\section*{Heated line and hot spot in a thick oxide}

\subsection*{Problem}

A long, thin metal line is buried in a thick oxide. I treat a model system: the oxide is an unbounded, uniform, isotropic medium at rest, and the line is a straight source without thickness or heat capacity. I write $\theta$ for the temperature rise above the uniform initial temperature, with $\theta\to0$ far from the source. For the medium I assume a thermal conductivity $k=1.4\,\mathrm{W/(m\,K)}$ and a heat capacity per volume $C=1.6\,\mathrm{J/(cm^3\,K)}$, both independent of temperature.

From $t=0$ on, the line releases the constant power per length $q'=50\,\mathrm{W/m}$. I want the rise at the distance $r=500\,\mathrm{nm}$ from the line.

\begin{enumerate}
\item[(a)] Find $\theta$ at $t_1=100\,\mathrm{ns}$, $t_2=1000\,\mathrm{ns}$ and $t_3=10000\,\mathrm{ns}$.
\item[(b)] Find the logarithmic law for late times, bound its error, and compare it with (a).
\item[(c)] Find the conductivity that I would infer by applying the logarithmic law to the rises at $t_2$ and $t_3$.
\item[(d)] Replace the line by a point-like hot spot of constant power $P=0.025\,\mathrm{mW}$. Find the rise at the same distance and times, and decide which of the two sources leads to a steady temperature.
\end{enumerate}

\subsection*{Solution}

\paragraph{The kernel.} With the diffusivity $\alpha=k/C$, the rise obeys $\partial_t\theta=\alpha\nabla^2\theta$ away from the source. In $d$ dimensions I try
\begin{equation}
G_d(r,t)=(4\pi\alpha t)^{-d/2}\,e^{-r^2/(4\alpha t)} .
\end{equation}
Differentiating, I get
\begin{equation}
\partial_t G_d=\left(\frac{r^2}{4\alpha t^2}-\frac{d}{2t}\right)G_d
=\alpha\left(\partial_r^2+\frac{d-1}{r}\,\partial_r\right)G_d ,
\end{equation}
so the heat equation holds. $G_d$ is a product of $d$ normalised Gaussians, so its integral over space is 1. As $t\to0$ it vanishes at every $r>0$. It therefore describes a unit amount released at the origin at $t=0$.

A heat pulse $Q'$ per length on a line gives $\theta=(Q'/C)\,G_2$. The units are $(\mathrm{J/m})/(\mathrm{J/(m^3\,K)})\times\mathrm{m^{-2}}=\mathrm{K}$. A pulse $Q$ at a point gives $\theta=(Q/C)\,G_3$.

\paragraph{(a) Continuous line.} The equation is linear, so I add the pulses $q'\,d\tau$ of age $\tau$ between 0 and $t$. With $s=r^2/(4\alpha\tau)$ I have $d\tau/\tau=-ds/s$, and $C\alpha=k$ gives
\begin{equation}
\theta=\frac{q'}{C}\int_0^t\frac{e^{-r^2/(4\alpha\tau)}}{4\pi\alpha\tau}\,d\tau
=\frac{q'}{4\pi k}\,E_1(u),\qquad u=\frac{r^2}{4\alpha t},
\end{equation}
where $E_1(u)=\int_u^\infty e^{-s}\,ds/s$.

Now the numbers:
\begin{equation}
\alpha=\frac{1.4\,\mathrm{W/(m\,K)}}{1.6\,\mathrm{J/(cm^3\,K)}}=875\,\mathrm{nm^2/ns},
\end{equation}
\begin{equation}
\theta_0\equiv\frac{q'}{4\pi k}=\frac{50\,\mathrm{W/m}}{4\pi\times1.4\,\mathrm{W/(m\,K)}}=2.84\,\mathrm{K}.
\end{equation}
At $t_2$, for instance,
\begin{equation}
\frac1u=\frac{4\times875\,\mathrm{nm^2/ns}\times1000\,\mathrm{ns}}{(500\,\mathrm{nm})^2}=14.0,
\end{equation}
\begin{equation}
\theta(t_2)=2.84\,\mathrm{K}\times2.13=6.06\,\mathrm{K}.
\end{equation}
The same steps give $\theta(t_1)=1.03\,\mathrm{K}$ and $\theta(t_3)=12.4\,\mathrm{K}$.

\paragraph{(b) Late times.} I split the integral for $E_1$ at $s=1$ and use the representation of Euler's constant
\begin{equation}
\gamma=\int_0^1\frac{1-e^{-s}}{s}\,ds-\int_1^\infty\frac{e^{-s}}{s}\,ds=0.5772.
\end{equation}
This leaves
\begin{equation}
E_1(u)=-\ln u-\gamma+\int_0^u\frac{1-e^{-s}}{s}\,ds .
\end{equation}
For $s>0$ the last integrand lies between 0 and 1, so the last term lies between 0 and $u$. It vanishes as $t\to\infty$, and I am left with
\begin{equation}
\theta_{\log}=\frac{q'}{4\pi k}\left[\ln\frac{4\alpha t}{r^2}-\gamma\right],
\qquad 0<\theta-\theta_{\log}<\frac{q'}{4\pi k}\,u .
\end{equation}
The logarithmic law thus lies below the full result. At $t_3$ the bound on the difference is $0.0203\,\mathrm{K}$. At $t_1$ the law gives $-0.684\,\mathrm{K}$, a cooling, although $E_1(u)$ is positive. I must not use it there.

\paragraph{(c) Inferred conductivity.} Between two times the logarithmic law predicts a difference $q'\ln(t_3/t_2)/(4\pi k)$. Solving for the conductivity and inserting the rises from (a), I find
\begin{equation}
k_{\mathrm{app}}=\frac{q'\ln(t_3/t_2)}{4\pi\,[\theta(t_3)-\theta(t_2)]}
=\frac{50\,\mathrm{W/m}\times2.30}{4\pi\times6.36\,\mathrm{K}}
=1.44\,\mathrm{W/(m\,K)} .
\end{equation}
This exceeds the $k$ that I put in by $2.8$ per cent. The sign follows from
\begin{equation}
E_1(u_3)-E_1(u_2)=\int_{u_3}^{u_2}\frac{e^{-s}}{s}\,ds<\ln\frac{u_2}{u_3}=\ln\frac{t_3}{t_2},
\end{equation}
where $u_i$ is the value of $u$ at $t_i$: the true difference in temperature is smaller than the logarithmic one.

\paragraph{(d) Hot spot.} Now I add pulses $P\,d\tau$ with the kernel $G_3$. Substituting $x=r/(2\sqrt{\alpha\tau})$ gives
\begin{equation}
\theta_P=\frac{P}{C}\int_0^t G_3(r,\tau)\,d\tau
=\frac{P}{2\pi^{3/2}kr}\int_{\sqrt u}^{\infty}e^{-x^2}\,dx
=\frac{P}{4\pi kr}\,\mathrm{erfc}\!\left(\frac{r}{2\sqrt{\alpha t}}\right).
\end{equation}
As $t\to\infty$ the complementary error function tends to 1, so the steady rise is
\begin{equation}
\theta_P(\infty)=\frac{0.025\,\mathrm{mW}}{4\pi\times1.4\,\mathrm{W/(m\,K)}\times500\,\mathrm{nm}}=2.84\,\mathrm{K}.
\end{equation}
It equals $\theta_0$ because the data satisfy $P=q'r$. I collect the results:

\begin{center}
\begin{tabular}{rrrrr}
$t$ (ns) & $4\alpha t/r^2$ & $\theta$ (K) & $\theta_{\log}$ (K) & $\theta_P$ (K)\\
\hline
$100$ & $1.40$ & $1.03$ & $-0.684$ & $0.659$\\
$1000$ & $14.0$ & $6.06$ & $5.86$ & $2.00$\\
$10000$ & $140$ & $12.4$ & $12.4$ & $2.57$
\end{tabular}
\end{center}

At $t_3$ the hot spot has reached $90.5$ per cent of its steady rise. The line has no such limit, since its logarithm grows without bound.

The line's rise $\theta$ keeps growing, whereas the hot spot's rise $\theta_P$ levels off towards its steady value. I plot both against time, together with $\theta_{\log}$, at the fixed distance $r=500\,\mathrm{nm}$ for $q'=50\,\mathrm{W/m}$, $P=0.025\,\mathrm{mW}$, $k=1.4\,\mathrm{W/(m\,K)}$ and $C=1.6\,\mathrm{J/(cm^3\,K)}$. The logarithmic law starts below zero and merges with $\theta$ at late times.

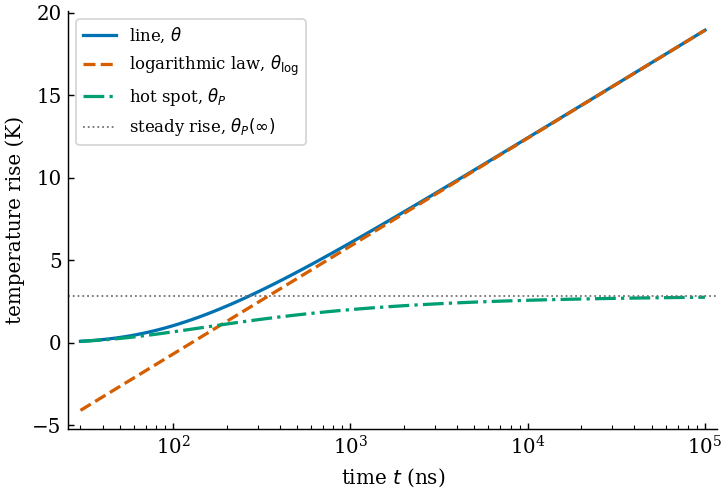

The kernel shows why. For $\tau>r^2/(4\alpha)$ the exponential in $G_d$ lies between $e^{-1}$ and 1, so $\int^\infty G_d\,d\tau$ converges exactly when $\int^\infty\tau^{-d/2}\,d\tau$ does, which requires $d>2$. Among plane, line and point sources ($d=1,2,3$) in an unbounded medium, the point source alone has a steady state.

As a check on the prefactor, I compute the heat per time and length that crosses the cylinder of radius $r$ around the line:
\begin{equation}
-2\pi r k\,\frac{\partial\theta}{\partial r}=q'\,e^{-r^2/(4\alpha t)} .
\end{equation}
As $r\to0$ at fixed $t$ it tends to $q'$, the power per length that the line releases. It also tends to $q'$ as $t\to\infty$ at fixed $r$. At $t_3$ it is $49.6\,\mathrm{W/m}$ out of $50\,\mathrm{W/m}$. The flow at fixed $r$ therefore approaches a constant while the temperature there keeps rising.